# Second-order slicing error for a sloping sidewall

## Statement

A line of height $h$ has the width $w(z)$, which varies linearly with the depth $z$ below its top: $w'(z)=s$ is constant. To first order in its optical contrast, the wave that the line scatters straight back is proportional to the profile integral

$$F=\int_0^h w(z)\,e^{iqz}\,dz,\qquad q>0. \tag{1}$$

Replace the sloping profile by $N$ rectangular slices of equal thickness $h/N$, each with the width that the true profile has at the slice's mid-depth. Call the resulting integral $F_N$. With $x=qh/2$, the error has the leading magnitude

$$|F_N-F|\simeq\frac{|s|\,q\,h^3}{12N^2}\left|\frac{\sin x}{x}\right|,\qquad \frac{qh}{N}\ll1. \tag{2}$$

Doubling the number of slices therefore divides the error by four in this limit, provided that $s\neq0$ and $\sin x\ne0$.

The derivation also gives a closed form for finite $N$. With $y=x/N=qh/(2N)$ and $0<y<\pi$,

$$F_N-F=-\frac{2is}{q^2}\,e^{ix}\sin x\,\bigl(1-y\cot y\bigr). \tag{3}$$

If $L_N$ denotes the right-hand side of (2), then

$$L_N\le|F_N-F|\le\frac{L_N}{1-y^2/\pi^2}. \tag{4}$$

The leading term is thus a lower bound, and its relative shortfall is controlled by $y$.

## Premises and conventions

1. The line is uniform and infinitely long in one horizontal direction. The coordinate across it is $X$, and $z$ points downward from its top at $z=0$ to its base at $z=h$.
2. The surrounding liquid has the real refractive index $n$ and is treated as an unbounded uniform background. Inside the line the relative permittivity is $n^2+\Delta\varepsilon$, with constant $\Delta\varepsilon$. Scattering is kept to first order in $\Delta\varepsilon$. Waves reflected by a substrate are outside the model.
3. Light of vacuum wavelength $\lambda$ arrives from above at normal incidence, with its electric field parallel to the line. The time factor is $e^{-i\omega t}$. The detector lies straight above the line, in the far field.
4. Both side walls make the angle $\theta$ with the base, measured inside the line, and the line is wider at the base for $\theta<90°$. Each wall then moves outward by $\cot\theta$ per unit depth, so that $s=2\cot\theta$.
5. In the sliced model, the width is constant within a slice, while the phase factor $e^{iqz}$ is integrated over the slice without approximation.

The quantities $F$ and $F_N$ are areas. The symbol $w'$ refers to the full width, so both walls contribute to it.

## Proof

### Step 1: from weak scattering to the profile integral

For an electric field parallel to the line, Maxwell's equations reduce to a scalar equation for its amplitude $E(X,z)$. With $k_0=2\pi/\lambda$ and $k=nk_0$, it reads

$$(\nabla^2+k^2)E=-k_0^2\,\Delta\varepsilon\,\chi(X,z)\,E,$$

where $\chi$ is 1 inside the line's cross-section and 0 outside. The outgoing Green function $G$ of the two-dimensional problem satisfies $(\nabla^2+k^2)G=-\delta$ and is $G=\tfrac{i}{4}H_0^{(1)}(k|\mathbf r-\mathbf r'|)$. The scattered field is therefore

$$E_s(\mathbf r)=k_0^2\,\Delta\varepsilon\iint\chi(\mathbf r')\,G(\mathbf r,\mathbf r')\,E(\mathbf r')\,dX'dz'.$$

To first order in $\Delta\varepsilon$, the field under the integral is the incident one, $E_0e^{ikz'}$.

Put the detector at $X=0$, $z=-\rho$. Its distance from a point of the line is

$$\sqrt{X'^2+(\rho+z')^2}=\rho+z'+O(1/\rho).$$

The asymptotic form $H_0^{(1)}(\zeta)\simeq\sqrt{2/(\pi\zeta)}\,e^{i(\zeta-\pi/4)}$ then gives $G$ a phase factor $e^{ikz'}$, besides factors that do not depend on the source point. Together with the incident phase this makes $e^{2ikz'}$. Hence

$$E_s\simeq C\iint\chi(X',z')\,e^{2ikz'}\,dX'dz'=C\int_0^h w(z)\,e^{iqz}\,dz,$$

$$q=2k=\frac{4\pi n}{\lambda},\qquad C=\frac{i}{4}k_0^2\,\Delta\varepsilon\,E_0\sqrt{\frac{2}{\pi k\rho}}\;e^{i(k\rho-\pi/4)}.$$

The integration over $X'$ produced the width, because the phase does not depend on $X'$. This is (1). The prefactor $C$ is the same for the true and the sliced profile, so it cancels from every relative error.

### Step 2: the error is a sum of first moments

Let $d=h/N$ be the slice thickness and $z_j=(j-\tfrac12)d$ the mid-depth of slice $j$, for $j=1,\dots,N$. The sliced integral is

$$F_N=\sum_{j=1}^N w(z_j)\int_{z_j-d/2}^{z_j+d/2}e^{iqz}\,dz.$$

Split (1) over the same intervals and subtract. Since the profile is linear, $w(z_j)-w(z)=-s(z-z_j)$ holds throughout slice $j$. With $u=z-z_j$,

$$F_N-F=-s\left(\sum_{j=1}^N e^{iqz_j}\right)\int_{-d/2}^{d/2}u\,e^{iqu}\,du. \tag{5}$$

The moment integral is the same for all slices and could be taken out of the sum. The absolute width has dropped out: the error depends on the slope, the height, $q$ and $N$.

### Step 3: the moment of one slice

Write $e^{iqu}=\cos qu+i\sin qu$. The product $u\cos qu$ is odd and integrates to zero over the symmetric interval, while $u\sin qu$ is even. Integration by parts gives

$$\int_{-d/2}^{d/2}u\,e^{iqu}\,du
=2i\left[-\frac{u\cos qu}{q}+\frac{\sin qu}{q^2}\right]_0^{d/2}
=\frac{2i}{q^2}\,(\sin y-y\cos y), \tag{6}$$

because $qd/2=qh/(2N)=y$.

For small $y$, $\sin y-y\cos y=y^3/3+O(y^5)$. The moment is then $iqd^3/12$ to leading order. The midpoint choice has removed the contribution of order $d^2$ that an off-centre reference width would leave.

### Step 4: the sum over slices

The phases form a geometric series with the ratio $e^{iqd}=e^{2iy}$:

$$\sum_{j=1}^N e^{iqz_j}=e^{iy}\,\frac{e^{2iNy}-1}{e^{2iy}-1}.$$

Take $e^{iNy}$ out of the numerator and $e^{iy}$ out of the denominator, and use $Ny=x$. The result is

$$\sum_{j=1}^N e^{iqz_j}=e^{ix}\,\frac{\sin x}{\sin y}. \tag{7}$$

For $0<y<\pi$ the denominator is not zero.

### Step 5: closed form and leading term

Insert (6) and (7) into (5):

$$F_N-F=-s\,e^{ix}\frac{\sin x}{\sin y}\cdot\frac{2i}{q^2}(\sin y-y\cos y).$$

Division by $\sin y$ gives (3).

As $y\to0$, $1-y\cot y=y^2/3+O(y^4)$. With $y=qh/(2N)$, the leading term of (3) is

$$-\frac{2is}{q^2}\,e^{ix}\sin x\cdot\frac{q^2h^2}{12N^2}
=-\frac{is\,h^2}{6N^2}\,e^{ix}\sin x.$$

Since $\sin x=(qh/2)(\sin x/x)$, its magnitude is

$$L_N=\frac{|s|h^2|\sin x|}{6N^2}=\frac{|s|qh^3}{12N^2}\left|\frac{\sin x}{x}\right|.$$

This proves (2). The requirement is that the phase $qh/N$ across one slice is small. The phase $qh$ across the whole line may be large.

If $\sin x=0$, equation (3) gives zero error for every $N$ with $0<y<\pi$: the equal slice errors then cancel in the sum (7).

### Step 6: bounds for a finite number of slices

The Mittag-Leffler expansion of the cotangent, valid when $y$ is not a multiple of $\pi$, gives

$$1-y\cot y=2y^2\sum_{m=1}^{\infty}\frac{1}{m^2\pi^2-y^2}.$$

Define

$$g(y)=\frac{3(1-y\cot y)}{y^2}=6\sum_{m=1}^{\infty}\frac{1}{m^2\pi^2-y^2}.$$

Then (3) becomes $|F_N-F|=L_N\,g(y)$.

For $0<y<\pi$, every term of the series exceeds $1/(m^2\pi^2)$. Because $\sum 1/m^2=\pi^2/6$, it follows that $g(y)>1$. In the other direction, $1-y^2/(m^2\pi^2)\ge1-y^2/\pi^2$, so each term is at most $1/(m^2\pi^2)$ divided by $1-y^2/\pi^2$. Summation gives

$$1<g(y)<\frac{1}{1-y^2/\pi^2},$$

which proves (4).

The effect of doubling follows as well. For $s\sin x\neq0$,

$$\frac{|F_N-F|}{|F_{2N}-F|}=4\,\frac{g(y)}{g(y/2)}.$$

Each term of the series for $g$ grows with $y$, so this ratio is above 4. Since $g(y/2)>1$, it is below $4/(1-y^2/\pi^2)$. Both bounds meet at 4 as $y\to0$.

## Consequences

### Choosing the number of slices

Let $\tau$ be the largest tolerated value of $|F_N-F|$. By (4), it is sufficient that $L_N/(1-y^2/\pi^2)\le\tau$. Insert $L_N$ and $y=x/N$, and use $N^2(1-y^2/\pi^2)=N^2-x^2/\pi^2$. The condition becomes

$$N^2\ge\frac{x^2}{\pi^2}+\frac{|s|h^2|\sin x|}{6\tau},\qquad N>\frac{x}{\pi}. \tag{8}$$

This criterion includes the terms beyond the leading one.

### Why the midpoint matters

Suppose that each slice takes the width at its upper edge instead. Every slice width then changes by $-sd/2$, and the integral becomes

$$F_N^{\rm top}=F_N-\frac{sd}{2}\int_0^h e^{iqz}\,dz
=F_N-\frac{sh^2}{2N}\,e^{ix}\,\frac{\sin x}{x}.$$

Apart from the common factor $e^{ix}$, the added term is real, while the midpoint error (3) is imaginary. Their squared magnitudes add:

$$|F_N^{\rm top}-F|^2=|F_N-F|^2+\left(\frac{sh^2}{2N}\frac{\sin x}{x}\right)^2. \tag{9}$$

For $s\sin x\ne0$, the second term makes the error first order in $1/N$. Doubling the slices then halves it in the limit of many slices.

### Error of the intensity

Let $w_m=w(h/2)$. Measuring depth from the middle of the line and using (6) with $d$ replaced by $h$ gives

$$F=e^{ix}(A+iB),\qquad A=w_mh\,\frac{\sin x}{x},\qquad B=\frac{2s}{q^2}(\sin x-x\cos x).$$

Equation (3) reads $F_N-F=-ie^{ix}D$ with the real quantity

$$D=\frac{2s}{q^2}\sin x\,(1-y\cot y).$$

Slicing thus leaves $A$ unchanged and replaces $B$ by $B-D$. If the wave scattered by the line alone reaches the detector, its intensity is proportional to $|F|^2$, and the relative intensity error is

$$\frac{|F_N|^2-|F|^2}{|F|^2}=\frac{D^2-2BD}{A^2+B^2}. \tag{10}$$

The numerator is proportional to $s^2$, whereas the amplitude error is proportional to $s$. For fixed $q$, $h$ and $s$, the term $D^2$ falls as $N^{-4}$ and the term $-2BD$ as $N^{-2}$, so the intensity error is also of second order in $1/N$ when $BD\ne0$.

## Numerical illustration: a resist line in matching liquid

Take a model resist line with a base width of 100 nm and side walls at 85°, illuminated at a vacuum wavelength of 405 nm. Its height is assumed to be 100 nm, and the liquid's refractive index is assumed to be 1.5. The liquid nearly matches the resist, which is the premise of small $\Delta\varepsilon$. The value of $\Delta\varepsilon$ is not needed for the profile integral.

The width slope is $s=2\cot\theta=$ 0.175, and the top width is 82.5 nm. The backward-scattering geometry gives $q=4\pi n/\lambda=$ 0.0465 nm⁻¹ and $x=qh/2=$ 2.33. The magnitude of the unsliced profile integral is $|F|=\sqrt{A^2+B^2}=$ 2880 nm².

For two slice numbers, (2), (3) and (4) give:

| Slices $N$ | $qh/N$ | Leading term (nm²) | Closed form (nm²) | Upper bound (nm²) |
|---|---|---|---|---|
| 10 | 0.465 | 2.121 | 2.129 | 2.133 |
| 20 | 0.233 | 0.5303 | 0.5308 | 0.5310 |

The closed-form error falls by a factor of 4.011 on doubling, while the leading term falls by 4.

With 10 slices, the amplitude error is 0.0740 % of $|F|$. Equation (10) gives a relative intensity error of −0.0193 %; the negative sign means that the sliced line scatters less light back. If upper-edge widths replaced the midpoint widths, (9) would give an amplitude error of 27.4 nm².

For a tolerance of $\tau=$ 1 nm², criterion (8) requires $N\ge$ 14.6. The smallest integer that meets it is 15. These values belong to the model line with the stated height and liquid index.

The plot below shows the amplitude error against the number of slices for this line, with the height of 100 nm, the wall angle of 85°, the wavelength of 405 nm and the liquid index of 1.5 held fixed; the curves connect the values at integer $N$. The closed-form midpoint error lies above its leading term for few slices and merges with it as $N$ grows. The upper-edge error falls more slowly and stays above the tolerance over the whole range shown, while the midpoint error drops below it.

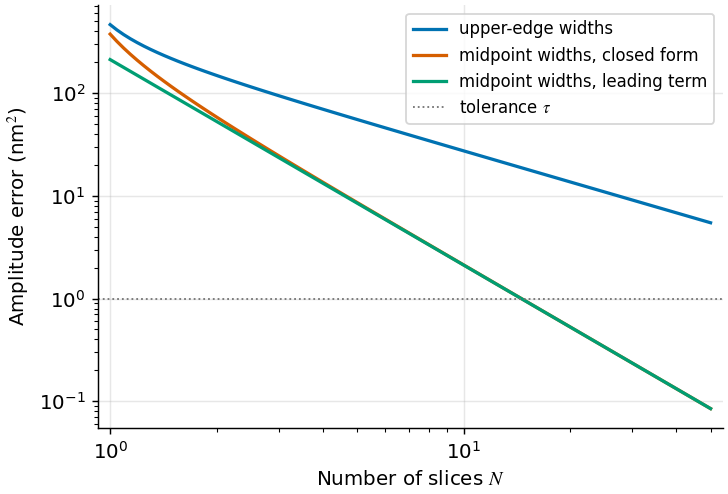

